Closure temperature of recessed pads: a two-coordinate model for Al in SiO₂

Two wafers are bonded at their dielectric faces, and two recessed metal pads face each other across a gap. If the metal expands more than the dielectric, heating narrows the gap. This page finds the temperature rise ΔT_c at which the pads touch, using a model with one coordinate per pad. It then proves that the model solves the three-dimensional elastic problem under the premises below, and evaluates it for aluminium pads in a model oxide.

1. Geometry, premises and the general statement

Pad i (i = 1, 2) is a right prism of thickness hᵢ. It stands on the floor of a cavity of depth hᵢ + dᵢ, so dᵢ is its recess below the bonding plane. The two cavities are aligned and have the same cross-section, which may have any shape. Each pad has its own vertical coordinate z, running from its floor at z = 0 toward the other wafer, while x and y are lateral. We write

H = h₁ + h₂,   D = d₁ + d₂.

At the reference temperature T₀ the dielectric faces are already joined, and the pads fill their cavities laterally and are free of stress. The temperature rise is ΔT = T − T₀. Tensile stress counts as positive.

(P1) The temperature is uniform. The metal is linearly elastic, with positive energy for every nonzero elastic strain, and has the linear expansion coefficient α_m. It is either isotropic or a cubic single crystal with the pad axis along [100], [110] or [111] and with the same orientation in both pads. All material constants are independent of temperature.

(P2) The dielectric expands by the strain α_d ΔT in every direction, whatever load the pads put on it. The difference Δα = α_m − α_d is positive.

(P3) Each pad is attached to its floor. At the side wall it follows the dielectric laterally and slides vertically without friction. Its top face carries no traction until the pads touch.

(P4) The strains and the ratios dᵢ/hᵢ are small and are kept to first order.

The general statement to be shown is that pads of an isotropic metal with Poisson ratio ν touch at

ΔT_c = (d₁ + d₂)(1 − ν) / [(1 + ν)(h₁ + h₂)(α_m − α_d)].   (1)

The premises do not single out a metal: α_m and ν are those of copper for copper pads and those of aluminium for aluminium pads.

2. One basis function per pad

Write the displacement in a pad as α_d ΔT r + w, where r is the position measured from a point of the cavity floor. The first part follows the dielectric, so w is the motion relative to the cavity. By (P3), w = 0 on the floor and w_x = w_y = 0 on the side wall.

The elastic strain ε is the total strain less the thermal strain α_m ΔT of the metal. With the misfit

m = Δα ΔT,

its components are ε_jk = ½(∂w_j/∂x_k + ∂w_k/∂x_j) − m δ_jk, where δ_jk is 1 for j = k and 0 otherwise.

The model allows each pad one displacement pattern, a uniform vertical stretch:

w_x = w_y = 0,   w_z = qᵢ z/hᵢ.   (2)

This pattern meets the conditions on the floor and on the wall. The coordinate qᵢ is the rise of the top face relative to the cavity. With e = qᵢ/hᵢ for the pad in question, the elastic strains are

ε_xx = ε_yy = −m,   ε_zz = e − m,

and the shear strains vanish.

On heating, a cavity deepens by α_d ΔT (hᵢ + dᵢ) and the top of its pad rises by α_d ΔT hᵢ + qᵢ. The recess therefore becomes dᵢ + α_d ΔT dᵢ − qᵢ. Divided by hᵢ, the middle term is the product of a strain and dᵢ/hᵢ, so (P4) removes it. The gap between the pads is

g = D − q₁ − q₂.   (3)

Take a cubic metal with its cube axes along x, y and z, so that the pad axis is [100]. Its elastic energy per volume is

f = ½C₁₁(ε_xx² + ε_yy² + ε_zz²) + C₁₂(ε_xx ε_yy + ε_yy ε_zz + ε_zz ε_xx) + 2C₄₄(ε_xy² + ε_yz² + ε_zx²).   (4)

An isotropic metal is the special case 2C₄₄ = C₁₁ − C₁₂. Inserting the strains of the model gives

f = ½L e² − 3B m e + (9/2)B m²,

where B = (C₁₁ + 2C₁₂)/3 is the bulk modulus and L = C₁₁ is the modulus for a vertical strain at fixed lateral size. Multiplying by the thickness and adding the two pads gives the energy per unit pad area:

U = L q₁²/(2h₁) + L q₂²/(2h₂) − 3B m (q₁ + q₂) + (9/2)B m² H.   (5)

Equations (3) and (5), with the restriction g ≥ 0, make up the whole model. Each coordinate has the stiffness L/hᵢ per unit area and is driven by the stress 3Bm.

3. Solution in closed form

While the gap is open, q₁ and q₂ are independent. Setting ∂U/∂qᵢ = 0 gives

qᵢ = κ m hᵢ,   κ = 3B/L.   (6)

The gap then falls linearly with temperature, g = D − κ H Δα ΔT, and it vanishes at

ΔT_c = D/(κ H Δα).   (7)

To compare (7) with (1), we express κ through the Poisson ratio. Under a uniaxial stress along z, the lateral stress (C₁₁ + C₁₂)ε_xx + C₁₂ε_zz is zero. The ratio ν = −ε_xx/ε_zz is therefore C₁₂/(C₁₁ + C₁₂), which is the same as C₁₂/C₁₁ = ν/(1 − ν). Hence

κ = 1 + 2C₁₂/C₁₁ = 1 + 2ν/(1 − ν) = (1 + ν)/(1 − ν).   (8)

With (8), the model result (7) is the general statement (1). It also covers a [100] crystal, provided ν is the Poisson ratio for loading along a cube axis.

The two terms of κ have separate origins. The 1 is the excess thermal expansion that a laterally free pad would show. The term 2ν/(1 − ν) is the vertical Poisson response to the elastic compression m in each of the two lateral directions. As ν goes from 0 toward 1/2, κ rises from 1 toward 3, and in that limit the whole excess volume expansion 3m goes into height.

Differentiating (4) with respect to the strains gives the stresses of the model:

σ_xx = σ_yy = C₁₂ e − 3Bm,   σ_zz = C₁₁ e − 3Bm.   (9)

At e = κm the vertical stress vanishes, and the lateral stress is

σ_xx = −Mm,   M = (C₁₁ + 2C₁₂)(C₁₁ − C₁₂)/C₁₁.

At closure m = D/(κH), so the lateral stress is −(C₁₁ − C₁₂)D/H. This value is fixed by the geometry and the stiffness, and it contains neither expansion coefficient.

4. Why one basis function is enough

In three dimensions, equilibrium with the gap open is the minimum of the elastic energy over all fields w that meet the conditions on floor and wall. Let w⁰ be the field (2) with the amplitude (6), and let σ⁰ be its stress. This stress is uniform, and its components σ⁰_xz, σ⁰_yz and σ⁰_zz are zero.

Any other allowed field is w⁰ + v, where v vanishes on the floor and is vertical on the side wall. Let η be the symmetric gradient of v. The energy is quadratic in the strain, so the total energy W of a pad obeys

W[w⁰ + v] = W[w⁰] + ∫ Σ σ⁰_jk η_jk dV + ∫ f(η) dV,   (10)

where the sum runs over j and k.

Since σ⁰ is uniform, the divergence theorem turns the middle term into the surface integral of v·t, where t is the traction of σ⁰ on the surface. This product vanishes on each part of the surface:

• On the floor, v is zero.
• On the side wall, v is vertical and t is horizontal.
• On the top face, t is zero.

By (P1), the last term of (10) is positive unless v is a rigid motion, and a rigid motion that vanishes on the floor is zero. Thus w⁰ is the unique minimum, and the model is exact under (P1) to (P4) for an isotropic metal or a [100] crystal. Further basis functions added to (2) would all receive zero amplitude.

This proves (1) for every cross-section. The width and shape of the pads do not enter, and the top faces stay flat, so they touch over their whole area at the same temperature.

5. Heating beyond closure

For ΔT > ΔT_c the unconstrained minimum would make g negative, so the minimum lies at q₁ + q₂ = D. Imposing this condition with a Lagrange multiplier p gives

L qᵢ/hᵢ − 3Bm + p = 0.

By (9), σ_zz = −p, so p is the contact pressure. Both pads have the same stretch, which the constraint fixes at e = D/H. The solution is

qᵢ = hᵢ D/H,   p = 3Bm − LD/H = 3B Δα (ΔT − ΔT_c).   (11)

The proof of section 4 carries over. The middle terms of (10) for the two pads add up to −p times the integral of v_z,1 + v_z,2 over the contact face. That contribution is not negative, because the pads cannot overlap and so v_z,1 + v_z,2 ≤ 0.

According to (11), the faces stay where they first met. Pad 2 then extends past the bonding plane by

q₂ − d₂ = (h₂d₁ − h₁d₂)/H,

so the faces meet in the bonding plane when d₁/h₁ = d₂/h₂.

The stresses (9) also turn the elastic premise into a condition on the recess. Suppose the metal stays elastic while its von Mises stress is below a yield stress σ_Y. With σ_xx = σ_yy and no shear, the von Mises stress is |σ_zz − σ_xx| = (C₁₁ − C₁₂)e. It grows until closure and is constant afterwards, because further heating adds a hydrostatic pressure. The pads therefore stay elastic if

D/H < σ_Y/(C₁₁ − C₁₂).   (12)

6. Other crystal axes

Let the pad axis be a unit vector n with components n_j along the cube axes. In those axes the pattern (2) has the elastic strain ε_jk = e n_j n_k − m δ_jk. The stresses that follow from (4) are

σ_jj = (C₁₁ − C₁₂)e n_j² + C₁₂ e − 3Bm,
σ_jk = 2C₄₄ e n_j n_k   for j ≠ k.

The traction on the top face, t_j = Σ_k σ_jk n_k, is then

t_j = n_j [(C₁₂ + 2C₄₄ + A n_j²)e − 3Bm],   A = C₁₁ − C₁₂ − 2C₄₄.

For the axes [100], [110] and [111], n has N = 1, 2 and 3 nonzero components, each with n_j² = 1/N. In these three cases the traction is parallel to n and equals (Le − 3Bm)n, with

L = C₁₂ + 2C₄₄ + A/N.   (13)

It vanishes at e = 3Bm/L. Because the stress tensor is symmetric, the traction on the side wall then has no vertical component, and the proof of section 4 applies again. Equations (6), (7) and (11) thus hold for all three axes, with L taken from (13).

The closure rise is proportional to L, while the pressure slope 3BΔα is the same for the three axes. For an isotropic metal A = 0, and all three cases reduce to (1).

7. Numbers for aluminium in a model oxide

For aluminium we use the compiled room-temperature values C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa (listed by Blaschke). The compiled expansion coefficient is α_m = 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL), and we take that temperature as T₀.

The SiO₂ is represented by a model oxide that obeys (P2) with an assumed α_d = 0.5 ppm/K. The temperatures and pressures below are those of this model.

The pads have h₁ = 1000 nm and h₂ = 1500 nm, with recesses d₁ = 3 nm and d₂ = 2 nm, so D/H = 0.00200. For the [100] axis:

Δα = 22.6 ppm/K
3B = 227.6 GPa
M = 98.8 GPa
ν = 0.361
κ = 2.132

The gap closes at 0.120 nm/K. The model formula (7) gives ΔT_c = 41.5 K, and the general formula (1) with this ν gives the same 41.5 K. The pads touch at T = 334.5 K.

Each further nanometre of total recess adds 8.30 K. Laterally free pads, with κ = 1, would need a rise of 88.5 K. Replacing the assumed α_d by zero would lower ΔT_c by the fraction α_d/α_m, which is 2.2 %.

Equations (6), (9) and (11) give the state before, at and after closure:

ΔT (K) | q₁ (nm) | q₂ (nm) | g (nm) | p (MPa) | σ_xx (MPa)
20.0 | 0.96 | 1.45 | 2.59 | 0 | -44.7
41.5 | 2.00 | 3.00 | 0 | 0 | -92.7
60.0 | 2.00 | 3.00 | 0 | 95.1 | -187.8

The faces meet 1.00 nm beyond the bonding plane, inside cavity 1. After closure the contact pressure grows by 5.14 MPa per kelvin.

The von Mises stress at and after closure is 92.7 MPa. With an assumed yield stress σ_Y = 150 MPa for the model metal, condition (12) allows a total recess up to 8.09 nm at these thicknesses. The example, with D = 5 nm, satisfies it.

Does heating beyond closure bring the pads any nearer to yield? The plot shows the lateral compression −σ_xx, the von Mises stress and the contact pressure p against ΔT for the [100] pads with D/H = 0.00200. The first two coincide while the gap is open, but beyond ΔT_c = 41.5 K the lateral compression and p rise in parallel at 5.14 MPa per kelvin, so the von Mises stress stays at 92.7 MPa, below the assumed σ_Y = 150 MPa.

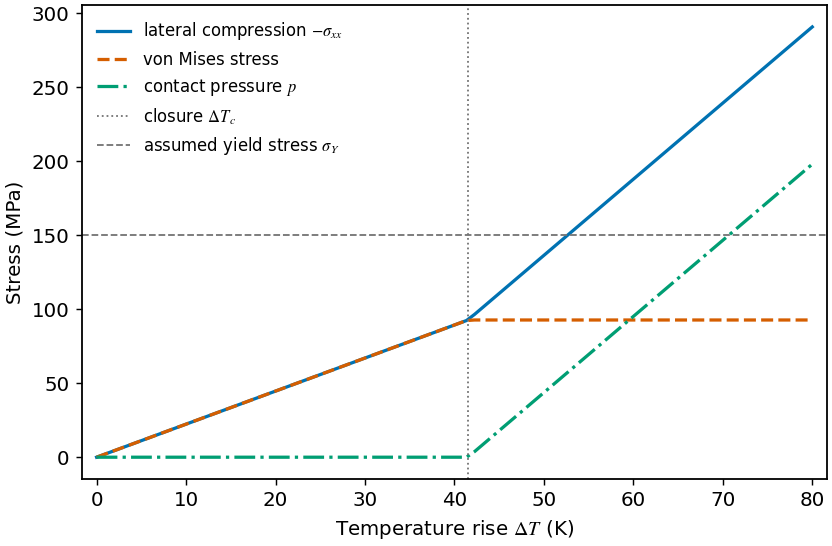

For the same geometry, (13) and (7) give:

Pad axis | L (GPa) | κ | ΔT_c (K)
[100] | 106.8 | 2.132 | 41.5
[110] | 111.9 | 2.033 | 43.5
[111] | 113.6 | 2.002 | 44.2

The compiled constants give A = −10.34 GPa. Since A is negative, L increases with N, and the [100] pads close first. The [111] pads need a temperature rise 6.5 % larger than the value that (1) gives with the cube-axis Poisson ratio.